# Staggered current-induced spin polarisation from inversion partners

**The statement annotated here.** A collinear antiferromagnet has sublattices A and B with unit moment directions $\mathbf m_A=\mathbf n$ and $\mathbf m_B=-\mathbf n$, where $\mathbf n$ is the Néel vector. A static uniform electric field $\boldsymbol{\mathcal E}$ induces the local spin polarisation

$$\delta s_{X,i}=\sum_j\chi_{X,ij}(\mathbf n)\,\mathcal E_j ,\qquad X=A,B .$$

Here $\mathbf s_X$ is the expectation value of the Pauli vector $\boldsymbol\sigma$ on sublattice $X$ per unit cell, so the spin is $\hbar\mathbf s_X/2$. If inversion exchanges A and B, the part of $\chi_X$ that is even in $\mathbf n$ obeys $\chi_A^{\rm e}=-\chi_B^{\rm e}$. This part yields a staggered field and contributes nothing to the net spin polarisation.

## Comments on the symmetry argument

**1. On "inversion exchanges A and B".** Four premises are contained in this phrase.

- The crystal without magnetic order is invariant under an inversion $P$ that maps every A site to a B site and every B site to an A site.
- The moments have equal magnitude on both sublattices and are held fixed while the electrons respond. The electronic Hamiltonian $H[\mathbf n]$ then depends on the magnetic state through $\mathbf n$.
- Scattering and the coupling to the heat bath, averaged over disorder, respect the same inversion.
- For given $\mathbf n$ and $\boldsymbol{\mathcal E}$ the driven steady state is unique, and its local spin is linear in $\boldsymbol{\mathcal E}$ after the equilibrium value is subtracted.

**2. On what inversion does to the magnetic state.** Spin and magnetic moment are axial vectors, so $P$ keeps their direction and moves them to the partner site. The moment $\mathbf n$ that sat on A now sits on B, and the moment $-\mathbf n$ that sat on B now sits on A. The new state has Néel vector $-\mathbf n$:

$$P\,H[\mathbf n]\,P^{-1}=H[-\mathbf n].$$

Inversion is therefore a relation between two magnetic states, and the reversal of $\mathbf n$ has to be carried through the argument.

**3. On the sign.** The electric field is a polar vector and changes sign under $P$. Applied to the steady state belonging to $(\mathbf n,\boldsymbol{\mathcal E})$, inversion gives a steady state belonging to $(-\mathbf n,-\boldsymbol{\mathcal E})$. By uniqueness it is *the* steady state for those conditions. The spin found on A before the operation is found on B after it:

$$\delta\mathbf s_A(\mathbf n,\boldsymbol{\mathcal E})=\delta\mathbf s_B(-\mathbf n,-\boldsymbol{\mathcal E}).$$

Inserting the linear response on both sides, and using that $\boldsymbol{\mathcal E}$ is arbitrary, gives

$$\boxed{\chi_A(\mathbf n)=-\chi_B(-\mathbf n)}$$

for every tensor component.

**4. On "the even part".** Define

$$\chi_X^{\rm e}(\mathbf n)=\tfrac12[\chi_X(\mathbf n)+\chi_X(-\mathbf n)],\qquad \chi_X^{\rm o}(\mathbf n)=\tfrac12[\chi_X(\mathbf n)-\chi_X(-\mathbf n)].$$

The boxed relation, used at $\mathbf n$ and at $-\mathbf n$, gives

$$\chi_A^{\rm e}(\mathbf n)=\tfrac12[-\chi_B(-\mathbf n)-\chi_B(\mathbf n)]=-\chi_B^{\rm e}(\mathbf n),$$

$$\chi_A^{\rm o}(\mathbf n)=\tfrac12[-\chi_B(-\mathbf n)+\chi_B(\mathbf n)]=+\chi_B^{\rm o}(\mathbf n).$$

Adding and subtracting the sublattices,

$$\chi_A+\chi_B=2\chi_A^{\rm o},\qquad \chi_A-\chi_B=2\chi_A^{\rm e}.$$

The even part is purely staggered. Any net polarisation comes from the odd part, which inversion allows.

**5. On why the sites themselves must lack inversion symmetry.** Suppose there is a second inversion, centred on an A site, that maps A to A and B to B. It leaves $\mathbf n$ unchanged and reverses $\boldsymbol{\mathcal E}$. The argument of comment 3 then gives $\chi_A(\mathbf n)=-\chi_A(\mathbf n)$, hence $\chi_A=0$, and likewise $\chi_B=0$. A nonzero staggered response requires that no such second inversion exists.

**6. On "a staggered field".** Let the electrons couple to the moment on site $X$ through $\Delta\,\mathbf m_X\cdot\boldsymbol\sigma$, and let each moment have magnitude $M_0$. The induced polarisation adds the energy $\Delta\,\mathbf m_X\cdot\delta\mathbf s_X$. Equating this to $-M_0\,\mathbf m_X\cdot\mathbf B_X$ defines the field

$$\mathbf B_X=-\frac{\Delta}{M_0}\,\delta\mathbf s_X .$$

Since $\Delta$ and $M_0$ are equal on the two sublattices, the even response gives $\mathbf B_A=\mathbf b$ and $\mathbf B_B=-\mathbf b$. The torques $M_0\,\mathbf m_X\times\mathbf B_X$ are then both equal to $M_0\,\mathbf n\times\mathbf b$, and they add up to $2M_0\,\mathbf n\times\mathbf b$. A uniform field $\mathbf c$ gives $M_0\,\mathbf n\times\mathbf c$ on A and the opposite torque on B, with sum zero.

## Comments on a chain where every step can be computed

**7. On the Hamiltonian.** Take a chain along $x$ with period $a$, A sites at $x=la$ and B sites at $x=(l+\tfrac12)a$, with $l$ an integer. Electrons hop between neighbouring sites with amplitude $-t$. Between neighbouring sites of the same sublattice they hop with the spin-dependent terms

$$\eta_X\left(-\tfrac{i\lambda}{2}\,c_l^\dagger\sigma_yc_{l+1}+\text{h.c.}\right),\qquad \eta_A=+1,\quad\eta_B=-1 .$$

This is a local Rashba coupling of alternating sign. With Bloch phases $e^{ikx}$ taken at the true site positions, and Pauli matrices $\kappa_{x,y,z}$ acting on the sublattice index,

$$H_k=\epsilon_k\kappa_x+\kappa_z\,\mathbf g_k\cdot\boldsymbol\sigma,\qquad \epsilon_k=-2t\cos\frac{ka}{2},\qquad \mathbf g_k=\lambda\sin(ka)\,\hat{\mathbf y}+\Delta\,\mathbf n .$$

Inversion about a bond centre acts as $\kappa_x$ together with $k\to-k$. Since $\kappa_x\kappa_z\kappa_x=-\kappa_z$ and the sine is odd,

$$\kappa_xH_k[\mathbf n]\kappa_x=H_{-k}[-\mathbf n],$$

which is the relation of comment 2.

**8. On the bands.** The two terms of $H_k$ anticommute, so $H_k^2=E_k^2$ with $E_k=\sqrt{\epsilon_k^2+|\mathbf g_k|^2}$. As $H_k$ has zero trace, the energies $\pm E_k$ are each twofold. For $E_k>0$ put $h=H_k/E_k$, so that $h^2=1$. A prime denotes $d/dk$. Differentiating $h^2=1$ gives $hh'=-h'h$.

Let $f_\pm$ be the Fermi functions at energies $\pm E_k$. The equilibrium density matrix is

$$\rho_0=u-d\,h,\qquad u=\tfrac12(f_-+f_+),\qquad d=\tfrac12(f_--f_+).$$

**9. On the driven state.** An electron has charge $-e$ with $e>0$, hence potential energy $+e\mathcal E x$ in a field along $x$. Position is taken diagonal in the site basis, so with the chosen phases $x=i\,\partial_k$ and $[x,\rho]=i\rho'$. Let relaxation towards $\rho_0$ have a single time $\tau$:

$$\dot\rho=-\frac i\hbar[H_k,\rho]+\frac{e\mathcal E}{\hbar}\rho'-\frac{\rho-\rho_0}{\tau}.$$

To first order in $\mathcal E$ the steady state obeys

$$\frac i\hbar[H_k,\delta\rho]+\frac{\delta\rho}{\tau}=\frac{e\mathcal E}{\hbar}\left(u'-d'h-d\,h'\right).$$

The source terms $u'$ and $d'h$ commute with $H_k$, so their response is the source times $\tau$. For the last term try $\alpha h'+\beta hh'$. The commutators are $[h,h']=2hh'$ and $[h,hh']=2h'$. With $\nu_k=2E_k\tau/\hbar$, comparing coefficients gives

$$i\nu_k\alpha+\beta=0,\qquad \alpha+i\nu_k\beta=-\frac{e\mathcal E\tau}{\hbar}d .$$

Hence $\beta=-i\nu_k\alpha$ and $\alpha(1+\nu_k^2)=-e\mathcal E\tau d/\hbar$, so that

$$\delta\rho=\frac{e\mathcal E\tau}{\hbar}\left[u'-d'h-\frac{d}{1+\nu_k^2}\left(h'-i\nu_k\,hh'\right)\right].$$

**10. On the sublattice spin.** The projector on sublattice $X$ is $P_X=\tfrac12(1+\eta_X\kappa_z)$. The traces needed are

$$\operatorname{Tr}[h\,\sigma_iP_X]=2\eta_X\frac{g_i}{E_k},\qquad \operatorname{Tr}[h'\sigma_iP_X]=2\eta_X\left(\frac{g_i}{E_k}\right)',$$

$$\operatorname{Tr}[hh'\sigma_iP_X]=2i\,\frac{(\mathbf g\times\mathbf g')_i}{E_k^2}.$$

The first follows because $\kappa_z$ in $h$ pairs with $\eta_X\kappa_z/2$ in $P_X$, and the second is its derivative. For the third, $hh'=\tfrac12[h,h']=[H_k,H_k']/(2E_k^2)$. This commutator contains $2i(\mathbf g\times\mathbf g')\cdot\boldsymbol\sigma$, where $\kappa_z^2=1$ has removed the sublattice sign, and terms in $\kappa_y$, whose trace with $\sigma_iP_X$ vanishes.

Both $d$ and $g_i/E_k$ have the period $2\pi/a$, so integration by parts over the Brillouin zone replaces $-d'g_i/E_k$ by $d\,(g_i/E_k)'$. Collecting terms, with $2d=f_--f_+$,

$$\delta s_{X,i}=\frac{e\mathcal E\tau}{\hbar}\int_{-\pi/a}^{\pi/a}\frac{a\,dk}{2\pi}\,(f_--f_+)\left[\eta_X\frac{\nu_k^2}{1+\nu_k^2}\left(\frac{g_i}{E_k}\right)'-\frac{\nu_k}{1+\nu_k^2}\frac{(\mathbf g\times\mathbf g')_i}{E_k^2}\right].$$

**11. On reading the parity from this formula.** Replace $\mathbf n$ by $-\mathbf n$ and the integration variable $k$ by $-k$. Then $\mathbf g$ changes sign, while $E_k$, $\nu_k$ and $f_\pm$ keep their values. The derivative brings a second sign, so $(g_i/E_k)'$ and $\mathbf g'$ are unchanged and $\mathbf g\times\mathbf g'$ is reversed. The first term is even in $\mathbf n$ and carries $\eta_X$. The second is odd and is the same on A and B. This is the pair of relations in comment 4, obtained here by direct solution for any $\tau$.

For $\lambda=0$ the vector $\mathbf g$ is constant. The second term then vanishes, and the first integrates an odd function of $k$ to zero, as comment 5 requires.

## Comment on the numbers

**12. A worked case with $\mathbf n=\hat{\mathbf z}$.** Now $\mathbf g=(0,\lambda\sin ka,\Delta)$ and $\mathbf g\times\mathbf g'=-\Delta\lambda a\cos(ka)\,\hat{\mathbf x}$. The even response lies along $y$, because its $z$ component integrates an odd function of $k$. The odd response lies along $x$.

The model parameters are assumed: $t=$ 0.5 eV, $\lambda=$ 0.1 eV, $\Delta=$ 0.2 eV, $a=$ 0.4 nm, $\hbar/\tau=$ 50 meV, chemical potential $\mu=-$0.6 eV, and $M_0$ equal to 3 Bohr magnetons. The temperature is 300 K and the field is $\mathcal E=$ 100000 V/m along $+x$. The dimensionless drive is $e\mathcal Ea\tau/\hbar=$ 8.00 × 10⁻⁴. The integral of comment 10 gives:

| sublattice | even part, $\delta s_y$ | odd part, $\delta s_x$ |
|---|---|---|
| A | 3.91 × 10⁻⁵ | 1.03 × 10⁻⁷ |
| B | −3.91 × 10⁻⁵ | 1.03 × 10⁻⁷ |
| sum | 0 | 2.06 × 10⁻⁷ |

Reversing $\mathbf n$ keeps the middle column and changes the sign of the last one. The fields of comment 6 that belong to the even part are $B_{A,y}=$ −45.0 mT and $B_{B,y}=$ 45.0 mT.

A closed form checks size and sign. For $\lambda<t$ the energy $E_k$ falls monotonically from $k=0$ to $k=\pi/a$. At zero temperature, with $\Delta<|\mu|<\sqrt{4t^2+\Delta^2}$ and $\mu<0$, the lower band is filled for $|k|<k_F$, where $E_{k_F}=|\mu|$, and the upper band is empty. Letting also $\nu_k\to\infty$ at fixed drive $e\mathcal Ea\tau/\hbar$, the integrand becomes a total derivative:

$$\delta s_{A,y}\to\frac{e\mathcal Ea\tau}{\hbar}\,\frac{\lambda\sin(k_Fa)}{\pi|\mu|}.$$

This equals 3.93 × 10⁻⁵, and the full integral differs from it by 0.50 percent. The sign follows from the shift of the occupied states towards negative $k$: in the lower band the A spin is $-g_y/E_k$, which is positive there. On B the same shift gives the opposite spin, so the even part produces a staggered field with zero net spin polarisation.

The closed form for $\delta s_{A,y}$, at zero temperature and $\nu_k\to\infty$, is plotted against $|\mu|$ for three values of $\lambda$, with $t=$ 0.5 eV, $\Delta=$ 0.2 eV and the drive $e\mathcal Ea\tau/\hbar=$ 8.00 × 10⁻⁴ held fixed. The staggered spin vanishes at both edges of the lower band, where $\sin(k_Fa)=0$, and has a maximum between them. At a given $|\mu|$ inside the band it grows with $\lambda$.

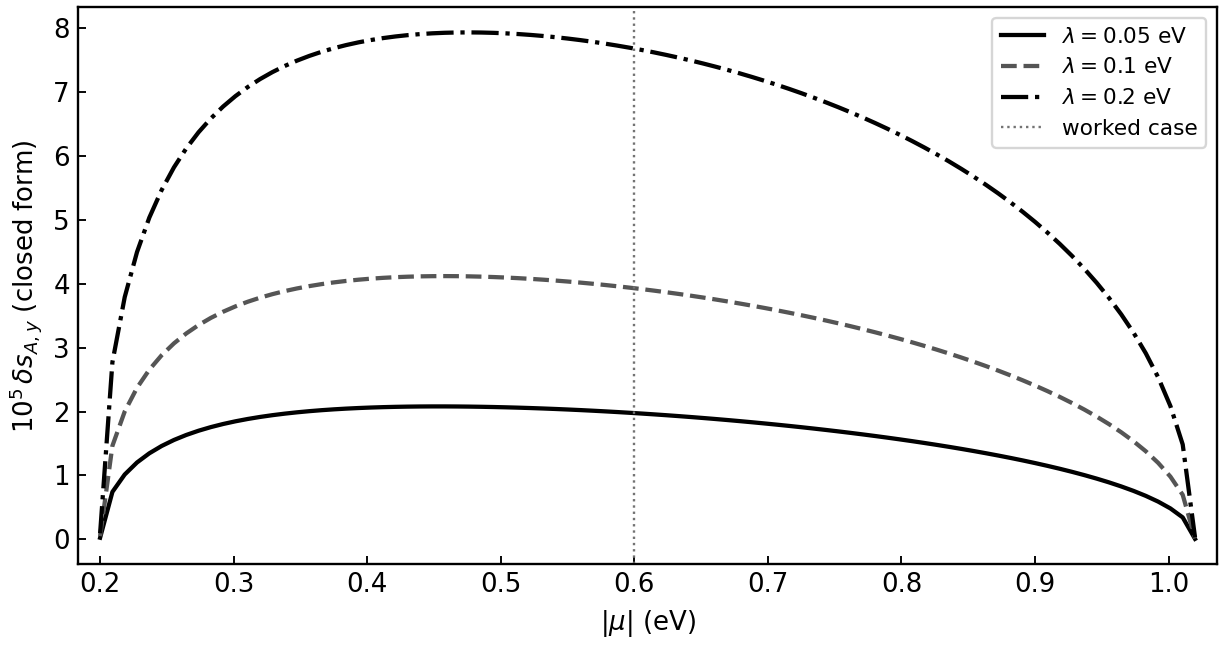

